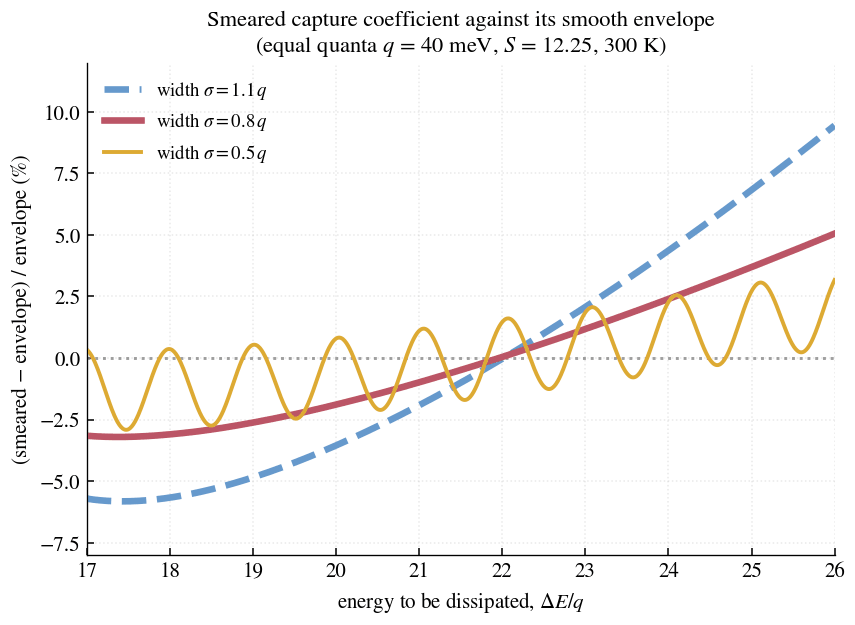

How strongly does the capture coefficient curve with energy? The figure shows only errors, but they contain the answer.

In this one-mode model, a defect captures a carrier and turns the energy $\Delta E$ into vibrational quanta $q$. The allowed energies are discrete, so each is blurred by a Gaussian of width $\sigma$. The result is compared with a smooth envelope $B(\Delta E)$.

The yellow curve ripples because its narrow Gaussians leave the separate energies visible. In the red and blue curves they have merged, so the blurring acts as if on the envelope itself. It averages equally over both sides: a slope cancels; a bend survives. For these two curves, to leading order,

$$\text{relative error}\approx\frac{\sigma^2}{2}\,\frac{B''}{B}.$$

At the right edge, the solid red curve ($\sigma=0.8\,q$) reads $5.0\pm0.2\,\%$. Hence

$$\frac{B''}{B}\approx\frac{2\times0.050}{0.8^2\,q^2}=(0.156\pm0.006)\,\frac{1}{q^2}.$$

So the mean of the envelope one quantum below and one quantum above this energy exceeds its central value by half of 0.156, about 8%.

The dashed blue curve tests this. Its error should be larger by $(1.1/0.8)^2\approx1.9$. Multiply the red reading by that factor and compare with blue at the same edge.

Now follow red back to the dotted zero line. The envelope is still falling at that energy, but its bend has vanished: you have located its inflection point without seeing the envelope itself.